Appendix A. The bivariational principle in an inverse problem for H⁻

A.1 Model and data

Atomic units are used, with energies in hartree and lengths in bohr, and all functions are real. Two electrons in a spin singlet move about a fixed nucleus of unit charge, with the nonrelativistic Hamiltonian

H = −½(∇₁² + ∇₂²) − 1/r₁ − 1/r₂ + 1/r,

where r is the distance between the electrons. The transcorrelated Hamiltonian is H_TC = exp(−u) H exp(u), and u is assumed to have the form

u(r) = −exp(−γr)/(2γ),  γ > 0.

Its slope u′(0) = ½ is the singlet cusp value for every γ. The product rule gives

H_TC = H − u′² − D,  D = Σᵢ [∇ᵢu·∇ᵢ + ½(∇ᵢ²u)].  (A1)

The multiplicative part of D is u″ + 2u′/r = (1/r − γ/2) exp(−γr), which cancels the 1/r singularity of H. Integration by parts yields

⟨f|D|g⟩ = ½ Σᵢ ∫ ∇ᵢu·(f∇ᵢg − g∇ᵢf),  (A2)

so D is antisymmetric and H_TC is not Hermitian.

The basis consists of two orthonormal two-electron functions built from s orbitals. With s = r₁ + r₂ they are

φ₁ = (ζ³/π) exp(−ζs),  φ₂ = √(2/3) (3 − ζs) φ₁,

with the assumed exponent ζ = 1 bohr⁻¹. The model is the 2 × 2 matrix K with elements Kᵢⱼ = ⟨φᵢ|H_TC|φⱼ⟩, and every numerical eigenvalue and energy error below refers to this matrix. For a ket R = φ₁ + xφ₂ and a bra L = φ₁ + yφ₂, the quotient ⟨L|H_TC|R⟩/⟨L|R⟩ is

E(x, y) = (K₁₁ + K₁₂x + K₂₁y + K₂₂xy)/(1 + xy).  (A3)

Two estimates of the energy can be formed from a ket without knowledge of a left eigenvector. The fixed reference bra φ₁ gives P(x) = E(x, 0), and the ket used as its own bra gives V(x) = E(x, x).

Table A1 lists both at x = ±h, with h = 0.3; these values are written P₊, P₋, V₊ and V₋. They were made for this exercise from the model, with a value of γ that is withheld until Section A.7, and rounded to the nearest multiple of 0.0001 hartree. Each is therefore in error by at most ε = 5 × 10⁻⁵ hartree.

Table A1. The data, in hartree.

x      P(x), fixed bra      V(x), own bra
+h     -0.3602              -0.2921
−h     -0.5805              -0.5365

The unknowns are the two eigenvalues of K, the right and left eigenvectors of the lower one, and γ.

A.2 Stationarity and the order of the error

Define E[L, R] = ⟨L|H_TC|R⟩/⟨L|R⟩ for ⟨L|R⟩ ≠ 0. The argument of this section holds for the operator and also for the model, where all vectors lie in the span of the basis and the eigenvalue equations are those of K.

Under independent changes δL and δR, the first variation of E = E[L, R] is

[⟨δL|H_TC − E|R⟩ + ⟨L|H_TC − E|δR⟩]/⟨L|R⟩.

It vanishes for all δL and δR precisely when R is a right eigenvector and L a left eigenvector with eigenvalue E. This is the bivariational principle.

Let R₀ and L₀ be such a pair, with real eigenvalue E₀ and ⟨L₀|R₀⟩ ≠ 0, and put R = R₀ + δR and L = L₀ + δL. The operator H_TC − E₀ annihilates R₀ on its right and L₀ on its left. Three of the four terms of ⟨L|H_TC − E₀|R⟩ therefore vanish, and for deviations of any size

E[L, R] − E₀ = ⟨δL|H_TC − E₀|δR⟩/⟨L|R⟩.  (A4)

The numerator is bilinear in the deviations and is zero if either vector is correct. Replacing δL by −δL reverses its sign, while for small deviations the denominator keeps the sign of ⟨L₀|R₀⟩. Errors of both signs thus occur whenever the numerator is nonzero, and E[L, R] is neither an upper nor a lower bound on E₀.

If R serves as its own bra, the numerator is ⟨R₀ + δR|H_TC − E₀|δR⟩. The right eigenvalue equation gives E₀⟨R₀|δR⟩ = ⟨R₀|H_TC†|δR⟩, and (A1) gives H_TC − H_TC† = −2D, so

E[R, R] − E₀ = [−2⟨R₀|D|δR⟩ + ⟨δR|H_TC − E₀|δR⟩]/⟨R|R⟩.  (A5)

For a fixed bra Φ with ⟨Φ|R₀⟩ ≠ 0, the same subtraction gives

E[Φ, R] − E₀ = ⟨Φ|H_TC − E₀|δR⟩/⟨Φ|R⟩.  (A6)

Both errors contain a term linear in δR. It vanishes for every δR precisely when the limiting bra, R₀ in (A5) or Φ in (A6), is itself a left eigenvector for E₀.

A.3 The two-function case

Suppose that K has real eigenvalues E₀ < E₁ and that K₁₂K₂₁ ≠ 0, and write Δ = E₁ − E₀. The eigenvectors for E₀ can then be scaled to the column (1, x₀)ᵀ and the row (1, y₀). Left and right eigenvectors of different eigenvalues are orthogonal, so those for E₁ are the column (−y₀, 1)ᵀ and the row (−x₀, 1). Both pairs have the overlap N = 1 + x₀y₀, which is nonzero because the two columns are independent. The spectral decomposition reads

K − E₀ = (Δ/N) (−y₀, 1)ᵀ (−x₀, 1).  (A7)

Inserting this in (A4) gives

E(x, y) − E₀ = Δ (x − x₀)(y − y₀)/[N(1 + xy)].  (A8)

The stationary point is a saddle, and the error changes sign across each of the lines x = x₀ and y = y₀.

By (A7), K₁₂ = −Δy₀/N and K₂₁ = −Δx₀/N, so the asymmetry of the matrix is A = K₁₂ − K₂₁ = Δ(x₀ − y₀)/N. Setting y = x or y = 0 in (A8) and differentiating at x = x₀ gives the coefficients of the linear errors:

V′(x₀) = A/(1 + x₀²),  P′(x₀) = K₁₂.  (A9)

A.4 From the data to the eigenpairs

According to (A3), P(x) depends on the first row of K, and V(x) on its symmetric part. If the four elements are treated as independent unknowns, neither kind of datum determines K by itself, but together they do. With n = 1 + h², sums and differences of the data give

K₁₁ = (P₊ + P₋)/2,
K₁₂ = (P₊ − P₋)/(2h),
K₂₁ = [n(V₊ − V₋) − (P₊ − P₋)]/(2h),
K₂₂ = [n(V₊ + V₋) − (P₊ + P₋)]/(2h²).  (A10)

Table A1 yields K₁₁ = -0.47035, K₁₂ = 0.36717, K₂₁ = 0.07683 and K₂₂ = 0.20848 hartree. The product K₁₂K₂₁ is positive, so the premises of Section A.3 are met. The characteristic equation and the first components of the eigenvalue equations give

Δ = √[(K₂₂ − K₁₁)² + 4K₁₂K₂₁],
E₀ = (K₁₁ + K₂₂ − Δ)/2,
x₀ = (E₀ − K₁₁)/K₁₂,  y₀ = (E₀ − K₁₁)/K₂₁.  (A11)

The results are E₀ = -0.5096 hartree, Δ = 0.757 hartree, x₀ = -0.1070 and y₀ = -0.511. The slopes (A9) are 0.287 hartree for the own bra and 0.367 hartree for the fixed bra.

Since N = 1.05 is positive, (A8) places V(x) below E₀ throughout y₀ < x < x₀, and minimising V does not locate x₀. The point x = −h lies in this interval, and the datum V₋ is 0.0269 hartree below the eigenvalue.

The own-bra curve V(x) dips below E₀ between y₀ = -0.511 and x₀ = -0.107 in the figure, which plots (A3) against x for the inferred matrix, with the data of Table A1 as points. Both V(x) and the fixed-bra line P(x) cross E₀ at x₀ with nonzero slope. The third curve, for a bra that approaches the left eigenvector along y − y₀ = x − x₀, is tangent to E₀ there, so its error is of second order.

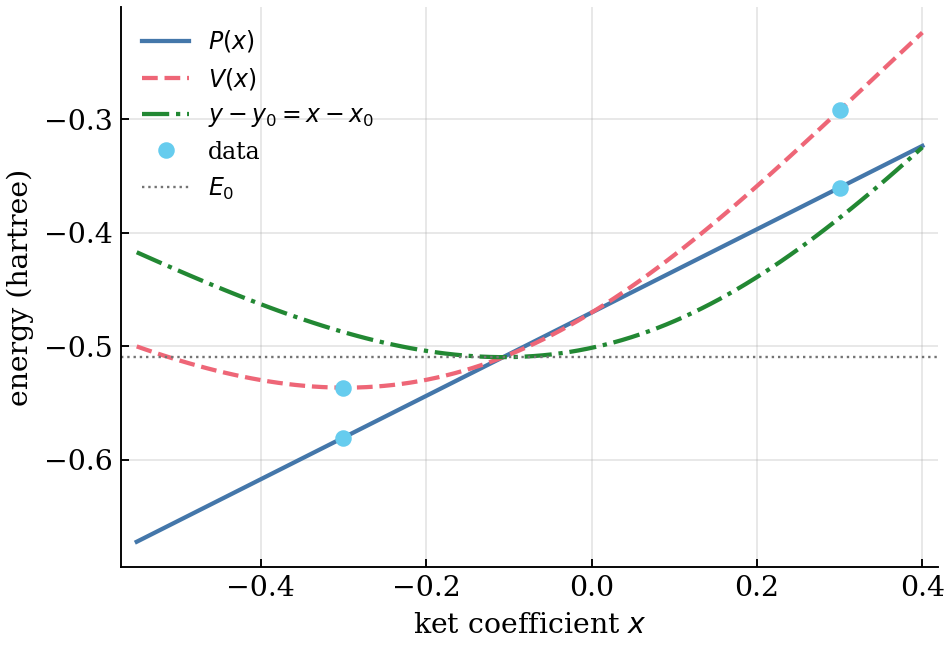

Table A2 shows the orders of the errors for a ket displaced to x = x₀ + η.

Table A2. E(x₀ + η, y) − E₀ in hartree, from (A8) with the inferred parameters.

η       y = y₀ + η       y = y₀ − η       own bra       fixed bra
0.1     0.00716     −0.00715     0.0362     0.0367
0.01     6.85 × 10⁻⁵     −6.84 × 10⁻⁵     0.00295     0.00367
0.001     6.81 × 10⁻⁷     −6.81 × 10⁻⁷     2.88 × 10⁻⁴     3.67 × 10⁻⁴

From the second row to the third, the error with y = y₀ + η falls by a factor of 101. The own-bra and fixed-bra errors fall by factors of 10.2 and 10.

A.5 From the matrix to the correlation factor

To express K through γ, let f_a = (a³/π) exp(−as). Then φ₁ = f_ζ and φ₂ = √(2/3) ζ ∂f_ζ/∂ζ, so all four elements follow from M(a, b) = ⟨f_a|H_TC|f_b⟩.

The product f_a f_b equals the overlap S = (4ab/κ²)³ times a normalised density proportional to exp(−κs), where κ = a + b. With τ = r₁ − r₂, the volume element is π² r(s² − τ²) ds dr dτ on |τ| ≤ r ≤ s. Integrating the density over τ and s leaves the distribution of the interelectronic distance,

(κ³/48) r² (3 + 3κr + κ²r²) exp(−κr).

In terms of t = κ/(κ + γ) and w = κ/(κ + 2γ), the required averages over this distribution are

⟨1/r⟩ = 5κ/16,
⟨u′²⟩ = q,  with q = (w³ + 3w⁴ + 4w⁵)/32,
⟨u″ + 2u′/r⟩ = κp,  with p = (t⁴ + 4t⁵)/16.

The kinetic energy contributes abS to M, and the nuclear attraction contributes −κS. In (A2) we have f_a∇ᵢf_b − f_b∇ᵢf_a = −[(a − b)/κ] ∇ᵢ(f_a f_b), and a further integration by parts gives ⟨f_a|D|f_b⟩ = (a − b)pS. Hence

M(a, b) = S [ab − 11κ/16 − q − (a − b)p].  (A12)

At a = b = ζ the elements are K₁₁ = M, K₁₂ = √(2/3) ζ ∂M/∂b, K₂₁ = √(2/3) ζ ∂M/∂a and K₂₂ = (2/3) ζ² ∂²M/∂a∂b. The part of M that is symmetric in a and b drops out of K₁₂ − K₂₁, and we obtain

A = √(2/3) ζ (t⁴ + 4t⁵)/8,
K₁₁ = ζ² − 11ζ/8 − (w³ + 3w⁴ + 4w⁵)/32,  (A13)

now with t = 2ζ/(2ζ + γ) and w = ζ/(ζ + γ). The asymmetry is positive for every finite γ > 0, so the own-bra slope in (A9) cannot vanish in this model.

Both t and w fall monotonically from 1 to 0 as γ increases, and both polynomials are increasing on that interval. Each equation of (A13) therefore has at most one solution for γ. The inferred asymmetry A = 0.2903 hartree gives t = 0.8889 and γ = 0.2499 bohr⁻¹. The inferred K₁₁ gives w = 0.8000 and γ = 0.2500 bohr⁻¹.

A.6 Propagation of the data errors

Let K now denote the matrix behind the unrounded data, and let a star mark quantities inferred from the rounded data, with K* = K + δK, x₀* = x₀ + δx₀ and y₀* = y₀ + δy₀. The eigenvalue E₀* is the quotient (A3) for K* at (x₀*, y₀*). Splitting K* into δK and K, and applying (A8) to the second part, gives

E₀* − E₀ = (1, y₀*) δK (1, x₀*)ᵀ/N* + Δ δx₀ δy₀/(N N*).  (A14)

The first term is the direct effect of the data errors. The second, the cost of evaluating the quotient of K with incorrect vectors, is of second order because of the bivariational principle.

The coefficient x₀ solves (−x, 1) K (1, x)ᵀ = 0. The derivative of the left side at x₀ is K₂₂ − K₁₁ − 2K₁₂x₀, which equals Δ by (A11). Likewise y₀ solves (1, y) K (−y, 1)ᵀ = 0, with the same derivative. To first order in δK, and with the argument of (A14) repeated for E₁,

δE₀ = (1, y₀) δK (1, x₀)ᵀ/N,
δE₁ = (−x₀, 1) δK (−y₀, 1)ᵀ/N,
δx₀ = −(−x₀, 1) δK (1, x₀)ᵀ/Δ,
δy₀ = −(1, y₀) δK (−y₀, 1)ᵀ/Δ.  (A15)

The elements of δK are linear combinations of the same four data errors. For any row λ = (λ₁, λ₂) and column ρ = (ρ₁, ρ₂)ᵀ, (A10) gives

λ δK ρ = Σ_σ (hρ₁ + σρ₂)[(hλ₁ − σλ₂) δP_σ + σnλ₂ δV_σ]/(2h²),  (A16)

where σ = ±1 labels the data at x = ±h. With each data error at most ε in magnitude,

|λ δK ρ| ≤ [ε/(2h²)] Σ_σ |hρ₁ + σρ₂| (|hλ₁ − σλ₂| + n|λ₂|).  (A17)

For the lower eigenvalue, the weights of δP₊, δP₋, δV₊ and δV₋ are 0.825, -0.453, -0.567 and 1.195. They sum to one, since a common shift of the data adds a multiple of the unit matrix to K. Their magnitudes sum to 3.04, which is the factor by which ε is amplified in the bound on E₀.

For γ, (A10) gives |δK₁₁| ≤ ε and |δA| ≤ ε(3 + h²)/h. Differentiating (A13) gives

dA/dγ = −√(2/3) t⁵(1 + 5t)/4,
dK₁₁/dγ = w⁴(3 + 12w + 20w²)/(32ζ).  (A18)

Dividing each error bound by the magnitude of the corresponding derivative yields a first-order bound on γ: 8.3 × 10⁻⁴ bohr⁻¹ from the asymmetry and 1.5 × 10⁻⁴ bohr⁻¹ from K₁₁. The second determination is the tighter one. The two differ by 1.5 × 10⁻⁴ bohr⁻¹, less than the bound from the asymmetry alone. That bound is reached at δP₊ = −δP₋ = −δV₊ = δV₋ = ±ε, and data errors in these proportions leave K₁₁ unchanged, so both equations (A13) are satisfied by one γ within the rounding of the data.

A.7 Comparison with the generating model

The data were generated from (A12) and (A3) with the assumed value γ = 0.25 bohr⁻¹. Table A3 compares the inferred parameters with those of the generating model. Every difference lies within its first-order bound, which is evaluated at the inferred parameters.

Table A3. Energies in hartree, γ in bohr⁻¹.

Quantity      Inferred      Bound      Generating value
E₀            -0.50963      0.00015      -0.50962
E₁            0.24776      0.00110      0.24807
x₀            -0.10698      0.00046      -0.10696
y₀            -0.51130      0.00082      -0.51098
γ from A      0.24988      0.00083      0.25000
γ from K₁₁    0.25003      0.00015      0.25000

The inferred vectors are in error by δx₀ = −3.0 × 10⁻⁵ and δy₀ = −3.1 × 10⁻⁴, and the two terms of (A14) are −7.4 × 10⁻⁶ and 6.3 × 10⁻⁹ hartree. When the inferred ket is used with the generating matrix, its energy is in error by −8.5 × 10⁻⁶ hartree with itself as the bra and by −1.1 × 10⁻⁵ hartree with the fixed bra. Pairing it with the inferred left vector leaves the bilinear error (A4), which is the second term of (A14) and is less than a hundredth of either linear error in magnitude.